\section*{Split-ring permeability and the saturation of the magnetic resonance}

\textbf{Student.} The metal of a split ring is nonmagnetic. How can a lattice of such rings have a permeability different from one, let alone a negative one?

\textbf{Lecturer.} A current that circulates in a ring carries a magnetic moment, and the averaged field contains that moment. I will use these premises.
\begin{enumerate}
\item U-shaped rings are stacked along $z$ with period $p$ into long columns, and the columns form a square lattice of constant $a$. The wire of a ring has path length $l$ and cross-section $A$. Closed by a straight line across its open side, the ring encloses the area $S<a^2$.
\item The cell is small compared with the wavelength, so the fields are quasi-static. The current $I$ is the same all along the wire and is closed across the open side by displacement current. The open side acts as a capacitor $C$. Each column is treated as an infinitely long, thin-walled solenoid with current $I/p$ per unit length.
\item The rings are driven by a magnetic field along $z$, and no applied electric field drives them. The result is therefore the $zz$ component of the permeability.
\item The metal is a Drude metal with electron density $N$, charge $-e$, mass $m$ and collision rate $\gamma$. The conduction current is uniform over $A$, and displacement current inside the metal is left out.
\end{enumerate}
I use SI units and the time factor $e^{-i\omega t}$. A positive $I$ circulates in the right-handed sense about $z$.

\textbf{Student.} Each ring also feels the field of all the other rings. Which field do you call $H$?

\textbf{Lecturer.} An infinite solenoid produces the field $I/p$ inside itself and none outside. Between the columns the field therefore has one uniform value $H$, and inside a column it is $H+I/p$. The macroscopic magnetic field is the line average along a cell edge. That edge runs between the columns, so the average is $H$. The macroscopic $B$ is the flux through a cell face divided by its area:
\begin{equation}
B=\mu_0\left(H+f\,\frac{I}{p}\right),\qquad f=\frac{S}{a^2}.
\end{equation}
The relative permeability follows as
\begin{equation}
\mu=\frac{B}{\mu_0H}=1+\frac{f}{p}\,\frac{I}{H}. \label{eq:mudef}
\end{equation}

\textbf{Student.} So the other columns add nothing to the field inside a ring, and its own column is contained in $I/p$. Then the flux through one ring is
\begin{equation}
\Phi=\mu_0S\left(H+\frac{I}{p}\right)=\mu_0SH+L_gI,\qquad L_g=\frac{\mu_0S}{p}. \label{eq:flux}
\end{equation}

\textbf{Lecturer.} Yes, and $L_g$ is the geometric inductance per ring. Next comes the voltage along the wire. The electrons obey $m\dot v=-eE-m\gamma v$, and the current density is $J=-Nev$. Multiplying the equation of motion by $-Ne/m$ gives
\begin{equation}
\dot J+\gamma J=\varepsilon_0\omega_p^2E,\qquad \omega_p^2=\frac{Ne^2}{\varepsilon_0m}. \label{eq:drude}
\end{equation}
With $I=JA$, the voltage along the wire is
\begin{equation}
El=L_k\left(\dot I+\gamma I\right),\qquad L_k=\frac{l}{\varepsilon_0\omega_p^2A}. \label{eq:lk}
\end{equation}

\textbf{Student.} You call $L_k$ an inductance, but no magnetic flux went into it. What energy does it store?

\textbf{Lecturer.} Insert $I=-NevA$ and the definition of $\omega_p$:
\begin{equation}
\tfrac12L_kI^2=\frac12\,\frac{lm}{Ne^2A}\,(NevA)^2=NAl\cdot\tfrac12mv^2 .
\end{equation}
This is the kinetic energy of the drifting electrons in the wire, hence the name kinetic inductance.

\textbf{Student.} Then I can write Faraday's law around the ring. The current charges the plate at which it arrives to $+Q$, with $\dot Q=I$. The field across the open side points along the sense of $I$ and contributes $+Q/C$:
\begin{equation}
L_k\left(\dot I+\gamma I\right)+\frac{Q}{C}=-\dot\Phi=-\mu_0S\dot H-L_g\dot I .
\end{equation}

\textbf{Lecturer.} Differentiate once more, replace each time derivative by $-i\omega$, and collect the terms in $I$:
\begin{equation}
\left[-\omega^2(L_g+L_k)-i\omega\gamma L_k+\frac1C\right]I=\mu_0S\,\omega^2H .
\end{equation}
Dividing by $-(L_g+L_k)$ gives
\begin{equation}
I=-\frac{\mu_0S}{L_g+L_k}\,\frac{\omega^2H}{\omega^2-\omega_0^2+i\Gamma\omega}.
\end{equation}
Now insert this in \eqref{eq:mudef} and use $\mu_0S/p=L_g$:
\begin{equation}
\mu(\omega)=1-\frac{F\omega^2}{\omega^2-\omega_0^2+i\Gamma\omega}, \label{eq:mu}
\end{equation}
\begin{equation}
\omega_0^2=\frac{1}{(L_g+L_k)C},\qquad F=f\,\frac{L_g}{L_g+L_k},\qquad \Gamma=\gamma\,\frac{L_k}{L_g+L_k}. \label{eq:par}
\end{equation}
The kinetic inductance lowers $\omega_0$, reduces the strength $F$ below the area fraction $f$, and sets the damping $\Gamma$.

\textbf{Student.} Where is $\mu$ negative?

\textbf{Lecturer.} Take $\Gamma=0$ first. Then
\begin{equation}
\mu=\frac{(1-F)\omega^2-\omega_0^2}{\omega^2-\omega_0^2}.
\end{equation}
Since $0<F<f<1$, numerator and denominator have opposite signs for
\begin{equation}
\omega_0<\omega<\frac{\omega_0}{\sqrt{1-F}}. \label{eq:band}
\end{equation}

\textbf{Student.} But $\gamma$ is not zero in your metal. Could damping remove the negative band altogether?

\textbf{Lecturer.} It can, and the condition has a closed form. Write $x=\omega^2$ and $x_0=\omega_0^2$. The real part of \eqref{eq:mu} is negative when
\begin{equation}
(x-x_0)^2+\Gamma^2x<Fx(x-x_0).
\end{equation}
Expand, divide by $x>0$ and sort the terms:
\begin{equation}
(1-F)x+\frac{x_0^2}{x}<(2-F)x_0-\Gamma^2 . \label{eq:cond}
\end{equation}
By the inequality of arithmetic and geometric means, the left side has the minimum $2x_0\sqrt{1-F}$, reached at $x=x_0/\sqrt{1-F}$. Some frequency therefore satisfies \eqref{eq:cond} if and only if
\begin{equation}
\Gamma^2<x_0\left(2-F-2\sqrt{1-F}\right)=\omega_0^2\left(1-\sqrt{1-F}\right)^2 .
\end{equation}
Both $\Gamma$ and $1-\sqrt{1-F}$ are positive, so the root can be taken:
\begin{equation}
\Gamma<\omega_0\left(1-\sqrt{1-F}\right). \label{eq:crit}
\end{equation}

\textbf{Student.} Then I would shrink the ring. If every length is halved, why should the resonance frequency not double?

\textbf{Lecturer.} Multiply every length by $s$, including $p$ and $a$, and keep $\omega_p$, $\gamma$ and all permittivities fixed. From \eqref{eq:flux}, $L_g\propto s^2/s=s$. The capacitance follows from Laplace's equation with fixed permittivities, so $C\propto s$. From \eqref{eq:lk}, however, $L_k\propto s/s^2=1/s$. Let the index 1 denote the values at $s=1$. Then
\begin{equation}
\omega_0^2=\frac{1}{\left(L_{g1}s+L_{k1}/s\right)C_1s}=\frac{1}{\alpha s^2+\beta},\qquad \alpha=L_{g1}C_1,\quad \beta=L_{k1}C_1 . \label{eq:scale}
\end{equation}
Doubling would require $\beta=0$. With $\beta>0$, the frequency tends to a finite limit as $s\to0$:
\begin{equation}
\omega_{\mathrm{sat}}=\frac{1}{\sqrt{L_{k1}C_1}} .
\end{equation}

\textbf{Student.} So I can shrink the ring and keep a negative permeability close to $\omega_{\mathrm{sat}}$?

\textbf{Lecturer.} Look at the other two parameters before you conclude that. Define the inductance ratio
\begin{equation}
r=\frac{L_g}{L_k}=\rho s^2,\qquad \rho=\frac{L_{g1}}{L_{k1}} .
\end{equation}
The area fraction $f$ does not change with $s$, so \eqref{eq:par} becomes
\begin{equation}
\omega_0=\frac{\omega_{\mathrm{sat}}}{\sqrt{1+r}},\qquad F=\frac{fr}{1+r},\qquad \Gamma=\frac{\gamma}{1+r}. \label{eq:r}
\end{equation}
As the ring shrinks, $F$ falls to zero while $\Gamma$ rises to $\gamma$. Insert \eqref{eq:r} in \eqref{eq:crit}, with $1-F=[1+(1-f)r]/(1+r)$, and multiply by $(1+r)/\omega_{\mathrm{sat}}$:
\begin{equation}
q\equiv\frac{\gamma}{\omega_{\mathrm{sat}}}<\sqrt{1+r}-\sqrt{1+(1-f)r}. \label{eq:q}
\end{equation}

\textbf{Student.} How do you know that this fails at one definite size, and does not fail and recover?

\textbf{Lecturer.} Rationalise the right side and divide numerator and denominator by $\sqrt r$:
\begin{equation}
\sqrt{1+r}-\sqrt{1+(1-f)r}=\frac{f\sqrt r}{\sqrt{1/r+1}+\sqrt{1/r+1-f}} .
\end{equation}
The numerator grows with $r$ and the denominator falls, so the quotient rises steadily from zero to infinity. It equals $q$ at one value $r_c$. To find it, move $q$ to the other side of the equality and square:
\begin{equation}
fr_c+q^2=2q\sqrt{1+r_c}.
\end{equation}
Squaring again gives a quadratic equation:
\begin{equation}
f^2r_c^2-2q^2(2-f)r_c-q^2(4-q^2)=0 .
\end{equation}
For $q<2$ the product of its roots is negative, so there is one positive root, and this must be $r_c$:
\begin{equation}
r_c=\frac{q^2(2-f)+2q\sqrt{f^2+q^2(1-f)}}{f^2},\qquad s_c=\sqrt{\frac{r_c}{\rho}} . \label{eq:rc}
\end{equation}
For $s>s_c$ there is a band with $\mathrm{Re}\,\mu<0$. For $s\le s_c$ there is none.

\textbf{Student.} Put numbers in. Take U-shaped metal rings of 200 nm size that resonate at a free-space wavelength of 1500 nm.

\textbf{Lecturer.} Let the wire be 50 nm wide and 30 nm thick, with stacking period $p=$ 60 nm and lattice constant $a=$ 300 nm. For the model metal I assume a plasma energy $\hbar\omega_p=$ 9 eV and a collision energy $\hbar\gamma=$ 0.07 eV. The results belong to this model.

Measured along the centreline, the two arms and the base give $l=$ 500 nm, and the enclosed area is $S=$ 26250 nm$^2$. Hence $f=$ 0.292 and $\rho=$ 2.73. The stated wavelength means $\hbar\omega_0=$ 0.827 eV at $s=1$, which fixes $C_1$. The saturation energy is then $\hbar\omega_{\mathrm{sat}}=\hbar\omega_0\sqrt{1+\rho}=$ 1.60 eV.

\textbf{Student.} You left out displacement current inside the metal. Is that still reasonable at the saturation frequency?

\textbf{Lecturer.} By \eqref{eq:drude}, the ratio of displacement to conduction current in the wire is $\omega\sqrt{\omega^2+\gamma^2}/\omega_p^2$. At $\omega_{\mathrm{sat}}$ it is 0.031 in this model, and it is smaller at every lower frequency. Equations \eqref{eq:r} and \eqref{eq:crit} now give the following table, whose last column is the value below which $\hbar\Gamma$ must lie for a negative band to exist.

\begin{center}
\begin{tabular}{cccccc}
$s$ & size (nm) & $\hbar\omega_0$ (eV) & $F$ & $\hbar\Gamma$ (meV) & $\hbar\omega_0(1-\sqrt{1-F})$ (meV)\\
\hline
1 & 200 & 0.827 & 0.213 & 18.8 & 93.5\\
1/2 & 100 & 1.23 & 0.118 & 41.6 & 75.1\\
1/4 & 50 & 1.48 & 0.0425 & 59.8 & 31.7
\end{tabular}
\end{center}

\textbf{Student.} The first two rows satisfy \eqref{eq:crit} and the third does not. So the negative band is lost between the second and third sizes.

\textbf{Lecturer.} Equation \eqref{eq:rc} locates the loss. With $q=$ 0.0438 we get $r_c=$ 0.342 and $s_c=$ 0.354, which is a ring size of 70.8 nm. There the resonance lies at 1.38 eV, whereas scaling the full-size resonance as $1/s$ would put it at 2.34 eV. In this model, rings of that size or smaller still resonate, but they have no frequency at which $\mathrm{Re}\,\mu$ is negative.

The ring size is varied in the figure by scaling all lengths together, with $\hbar\omega_p=$ 9 eV, $\hbar\gamma=$ 0.07 eV and all permittivities held fixed. The curves show the damping $\hbar\Gamma$ and the limit $\hbar\omega_0(1-\sqrt{1-F})$ below which it must lie for a negative band to exist. As the ring shrinks towards the smallest sizes, the damping rises while the limit falls towards zero, and only to the right of their crossing at 70.8 nm is there a band with $\mathrm{Re}\,\mu<0$.

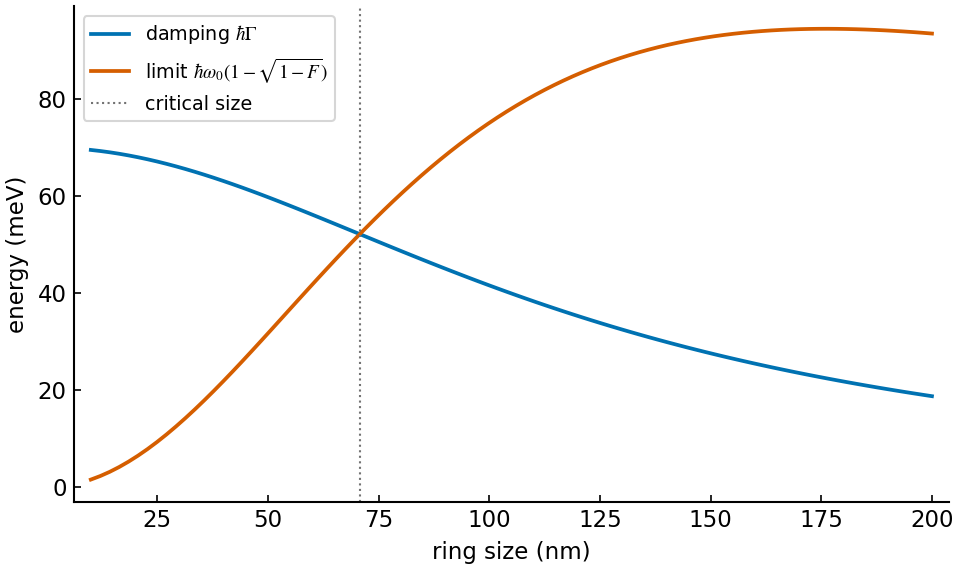

